# Appendix: The Langevin correction of second-generation Car–Parrinello dynamics in a one-mode model

## A.1 General statement

Let $N_f$ Cartesian nuclear coordinates $R_i$, of mass $M$ and velocity $v_i$, move classically on a Born–Oppenheimer surface $U(R)$ with a normalisable Boltzmann weight. The premise of the correction is that the force from an incompletely converged predictor–corrector electronic state has the form

$$F_i^{\rm PC}=F_i^{\rm BO}-\gamma_D Mv_i,\qquad F_i^{\rm BO}=-\frac{\partial U}{\partial R_i},\tag{A1}$$

with one constant $\gamma_D$ for all coordinates. An applied friction $\gamma_L\ge0$ and a Gaussian white noise of zero mean are added:

$$M\dot v_i=F_i^{\rm PC}-\gamma_LMv_i+\Xi_i,\qquad \langle\Xi_i(0)\Xi_j(t)\rangle=2(g+\gamma_L)Mk_BT\,\delta_{ij}\,\delta(t).\tag{A2}$$

Here $T$ is the target temperature, $g$ is a trial value for the unknown $\gamma_D$, and $\delta(t)$ integrates to one over the whole time axis. We take $\gamma=\gamma_D+\gamma_L$ and $g+\gamma_L$ to be positive and the dynamics to be ergodic.

The phase-space density obeys the Fokker–Planck equation

$$\frac{\partial\rho}{\partial t}=\sum_i\left(\frac1M\frac{\partial U}{\partial R_i}\frac{\partial\rho}{\partial v_i}-v_i\frac{\partial\rho}{\partial R_i}\right)+\sum_i\frac{\partial}{\partial v_i}\left(\gamma v_i\rho+\frac{(g+\gamma_L)k_BT}{M}\frac{\partial\rho}{\partial v_i}\right).$$

The first sum vanishes for any function of $H=U+\frac12M\sum_iv_i^2$. For $\rho\propto\exp(-H/k_BT^*)$ the second vanishes if $\gamma T^*=(g+\gamma_L)T$. The stationary state is therefore canonical at $T^*$, and the kinetic temperature, defined by $k_BT_{\rm kin}=M\langle v_i^2\rangle$, is

$$T_{\rm kin}=T^*=T\,\frac{g+\gamma_L}{\gamma_D+\gamma_L}.\tag{A3}$$

Canonical sampling at $T$ follows for $g=\gamma_D$, which is the value that satisfies equipartition, $T_{\rm kin}=T$. A run at any trial value determines it:

$$\gamma_D=(g+\gamma_L)\frac{T}{T_{\rm kin}}-\gamma_L.\tag{A4}$$

## A.2 One nuclear mode and one electronic coefficient

The model has one nuclear displacement $x$, with velocity $v$, and one electronic coefficient $c$, scaled to be a length. Its energy is

$$E(x,c)=\tfrac12Kx^2+\tfrac12\kappa(c-x)^2,\qquad K,\kappa>0.$$

Minimisation gives $c=x$ and $F^{\rm BO}=-Kx$, so the Born–Oppenheimer angular frequency is $\omega=\sqrt{K/M}$. For an unconverged coefficient we define the force as $-\partial E/\partial x$ at fixed $c$:

$$F^{\rm PC}=-Kx-\kappa e,\qquad e=x-c.$$

At step $n$, with time step $h$, the predictor is the previous coefficient $c_{n-1}$. The corrector removes a fraction $w$ of its error, with $0<w<1$:

$$c_n=c_{n-1}+w\,(x_n-c_{n-1}).$$

In terms of the lag time $\tau=h(1-w)/w$ this recurrence reads

$$\tau\,\frac{e_n-e_{n-1}}{h}=\tau\,\frac{x_n-x_{n-1}}{h}-e_n.$$

We define the model by the limit $h\to0$ at fixed $\tau$, in which $\tau\dot e=\tau v-e$. With $f=\kappa e/M$ and the thermostat (A2), the equations of motion are

$$\dot x=v,\qquad \dot v=-\omega^2x-\gamma_Lv-f+\frac{\Xi}{M},\qquad \tau\dot f=\gamma_Dv-f,\tag{A5}$$

where

$$\gamma_D=\frac{\kappa\tau}{M}.\tag{A6}$$

At constant velocity $f$ relaxes to $\gamma_Dv$, so the electronic lag produces the friction force of (A1). For a varying velocity, $f$ is $\gamma_D$ times an exponentially weighted average of $v$ over a past interval of order $\tau$.

## A.3 Closed-form stationary state

Without noise, solutions of (A5) proportional to $\exp(st)$ require

$$\tau s^3+(1+\gamma_L\tau)s^2+(\gamma+\omega^2\tau)s+\omega^2=0.$$

All coefficients are positive and $(1+\gamma_L\tau)(\gamma+\omega^2\tau)>\omega^2\tau$, so all roots have negative real parts by the Routh–Hurwitz criterion. The linear system driven by Gaussian noise thus relaxes to a Gaussian state of zero mean, fixed by six second moments.

Stationarity of $\langle x^2\rangle$ gives $\langle xv\rangle=0$. Stationarity of $\langle xv\rangle$, $\langle xf\rangle$, $\langle f^2\rangle$, $\langle vf\rangle$ and $\langle v^2\rangle$ gives, in that order,

$$\begin{aligned}
\omega^2\langle x^2\rangle&=\langle v^2\rangle-\langle xf\rangle,\\
\langle xf\rangle&=\tau\langle vf\rangle,\\
\langle f^2\rangle&=\gamma_D\langle vf\rangle,\\
\gamma_D\langle v^2\rangle&=(1+\gamma_L\tau)\langle vf\rangle+\omega^2\tau\langle xf\rangle+\tau\langle f^2\rangle,\\
(g+\gamma_L)\,k_BT/M&=\gamma_L\langle v^2\rangle+\langle vf\rangle .
\end{aligned}$$

Inserting the second and third relations into the fourth yields

$$\langle vf\rangle=\gamma_{\rm eff}\langle v^2\rangle,\qquad \gamma_{\rm eff}=\frac{\gamma_D}{1+\gamma\tau+\omega^2\tau^2}.\tag{A7}$$

The fifth relation, the balance between injected and dissipated power, then fixes $\langle v^2\rangle$, and the first fixes $\langle x^2\rangle$. With the configurational temperature defined by $k_BT_{\rm conf}=K\langle x^2\rangle$,

$$T_{\rm kin}=T\,\frac{g+\gamma_L}{\gamma_{\rm eff}+\gamma_L},\qquad T_{\rm conf}=(1-\gamma_{\rm eff}\tau)\,T_{\rm kin}.\tag{A8}$$

Since $x$ and $v$ are Gaussian and uncorrelated, their joint density is

$$\rho(x,v)\propto\exp\left(-\frac{Mv^2}{2k_BT_{\rm kin}}-\frac{Kx^2}{2k_BT_{\rm conf}}\right).\tag{A9}$$

## A.4 Comparison with the general statement

**Memoryless limit.** The moments above give the mean-square departure from premise (A1):

$$\langle(f-\gamma_Dv)^2\rangle=\gamma_D(\gamma_D-\gamma_{\rm eff})\langle v^2\rangle.$$

Let $\tau\to0$ at fixed $\gamma_D$, so that $\kappa=M\gamma_D/\tau$ grows. Then $\gamma_{\rm eff}\to\gamma_D$, the departure vanishes, and $T_{\rm conf}\to T_{\rm kin}$. Equation (A8) becomes (A3), and for $g=\gamma_D$ the density (A9) is the canonical density at $T$. In this limit the model reproduces the general statement exactly, for every $\omega$.

**Finite lag.** Three consequences follow from (A7) and (A8).

1. The kinetic temperature keeps the form (A3), with $\gamma_{\rm eff}$ in place of $\gamma_D$. Because $\gamma_{\rm eff}$ does not depend on $g$, the right side of (A4) returns $\gamma_{\rm eff}$ from any trial run, and $g=\gamma_{\rm eff}$ restores $T_{\rm kin}=T$.
2. The ratio $T_{\rm conf}/T_{\rm kin}=1-\gamma_{\rm eff}\tau$ is below one and independent of $g$. No noise strength makes (A9) canonical for the potential $\frac12Kx^2$.
3. The calibrated value depends on $\omega$ and $\gamma_L$. Two modes with equal $\gamma_D$ and $\tau$ but different frequencies cannot both reach $T_{\rm kin}=T$ with a common $g$.

The departures from the general statement are measured by $\gamma_D/\gamma_{\rm eff}-1=\gamma\tau+\omega^2\tau^2$ and by $\gamma_{\rm eff}\tau<\gamma\tau$. Both are small when $\gamma\tau\ll1$ and $\omega^2\tau^2\ll1$.

## A.5 Numbers for a model silicon cell

Take the mass of a silicon atom, $M$ = 28.085 amu, a target temperature of 1000 K, an applied friction $\gamma_L$ = 1 ps⁻¹ and a trial value $g_0$ = 0.5 ps⁻¹. The assumed model parameters are $K$ = 8 eV/Å², $\kappa$ = 6 eV/Å² and $\tau$ = 1 fs, and the results below belong to this model. They give $\omega$ = 52.4 ps⁻¹ and, from (A6), $\gamma_D$ = 2.061 ps⁻¹.

A second case has an assumed lag of 10 fs, with $\kappa$ lowered to 0.60 eV/Å² to keep $\gamma_D$ unchanged.

| Quantity | Memoryless, (A3) | $\tau$ = 1 fs | $\tau$ = 10 fs |
|---|---|---|---|
| $T_{\rm kin}$ at $g=g_0$ (K) | 490.0 | 491.9 | 581.6 |
| Friction inferred from (A4) (ps⁻¹) | 2.061 | 2.049 | 1.579 |
| $T_{\rm conf}$ with $g$ set to the inferred friction (K) | 1000.0 | 998.0 | 984.2 |
| $T_{\rm kin}$ at $g=\kappa\tau/M$ (K) | 1000.0 | 1003.9 | 1187.0 |

After calibration the kinetic temperature equals $T$ in all three columns. The variance of $x$ then lies below its canonical value by 0.20% for the shorter lag and by 1.6% for the longer. With the longer lag and the same calibrated $g$, a second mode of frequency $\omega/2$ settles at $T_{\rm kin}$ = 897 K.

The temperature of such a second mode, from (A8), is plotted against its frequency $\omega'$, with $\gamma_D$ = 2.061 ps⁻¹ and $\gamma_L$ = 1 ps⁻¹ held fixed and $g$ calibrated for each lag at $\omega$ = 52.4 ps⁻¹. For $\tau$ = 1 fs the kinetic temperature stays close to the target over the whole range. For $\tau$ = 10 fs it meets the target only at $\omega'=\omega$, softer modes being colder and stiffer ones hotter, and $T_{\rm conf}$ lies below $T_{\rm kin}$ at every frequency.

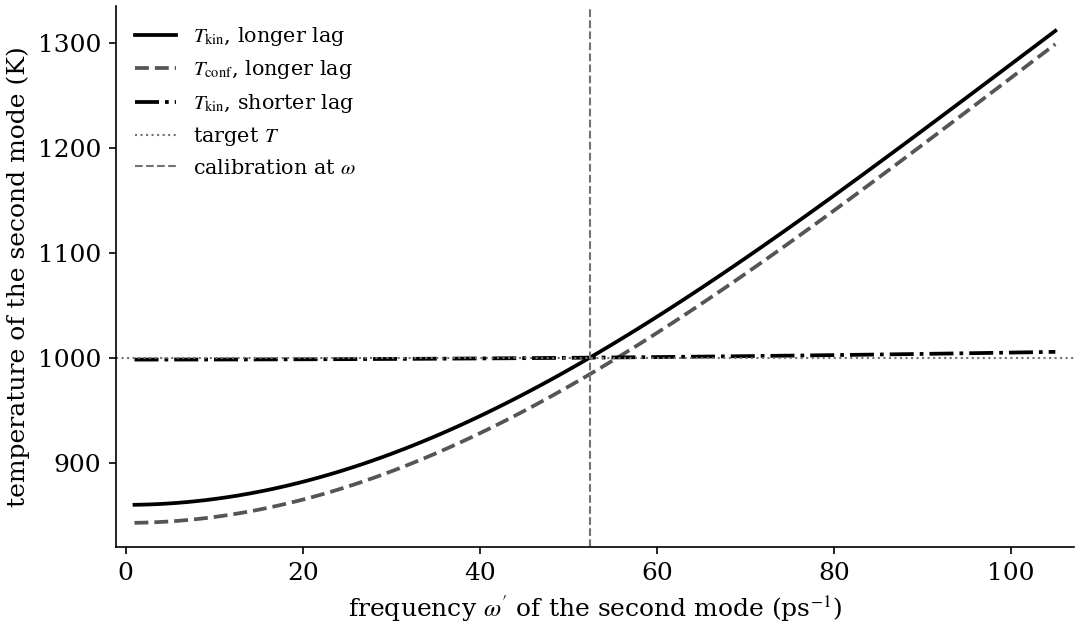

## A.6 Statistical error of the calibration

Represent a cell of $N$ atoms by $N_f=3N$ independent copies of the memoryless mode. Because $\langle xv\rangle=0$, the normalised velocity autocorrelation $C(t)$ equals the velocity of the noise-free damped oscillator started at $x=0$ with unit velocity. That oscillator loses its initial energy $M/2$ at the rate $\gamma MC^2$, so

$$\int_0^\infty C^2\,dt=\frac{1}{2\gamma}.$$

By Isserlis' theorem for Gaussian variables, the covariance of $v^2(0)$ and $v^2(t)$ is $2\langle v^2\rangle^2C(t)^2$. An average over all modes and over a stationary run of length $t_r$ therefore has, to leading order in $1/t_r$, the relative variance

$$\frac{\sigma_T^2}{T_{\rm kin}^2}=\frac{4}{N_ft_r}\int_0^\infty C^2\,dt=\frac{2}{N_f\gamma t_r}.$$

Linear propagation through (A4) gives the standard error of the inferred friction, which is independent of the trial value $g$:

$$\sigma_\gamma=\gamma\,\frac{\sigma_T}{T_{\rm kin}}=\sqrt{\frac{2\gamma}{N_ft_r}}.$$

For $N$ = 1000 and $t_r$ = 20 ps, the kinetic temperature has a relative standard error of 0.33%, and equipartition fixes $\gamma_D$ with a standard error of 0.010 ps⁻¹.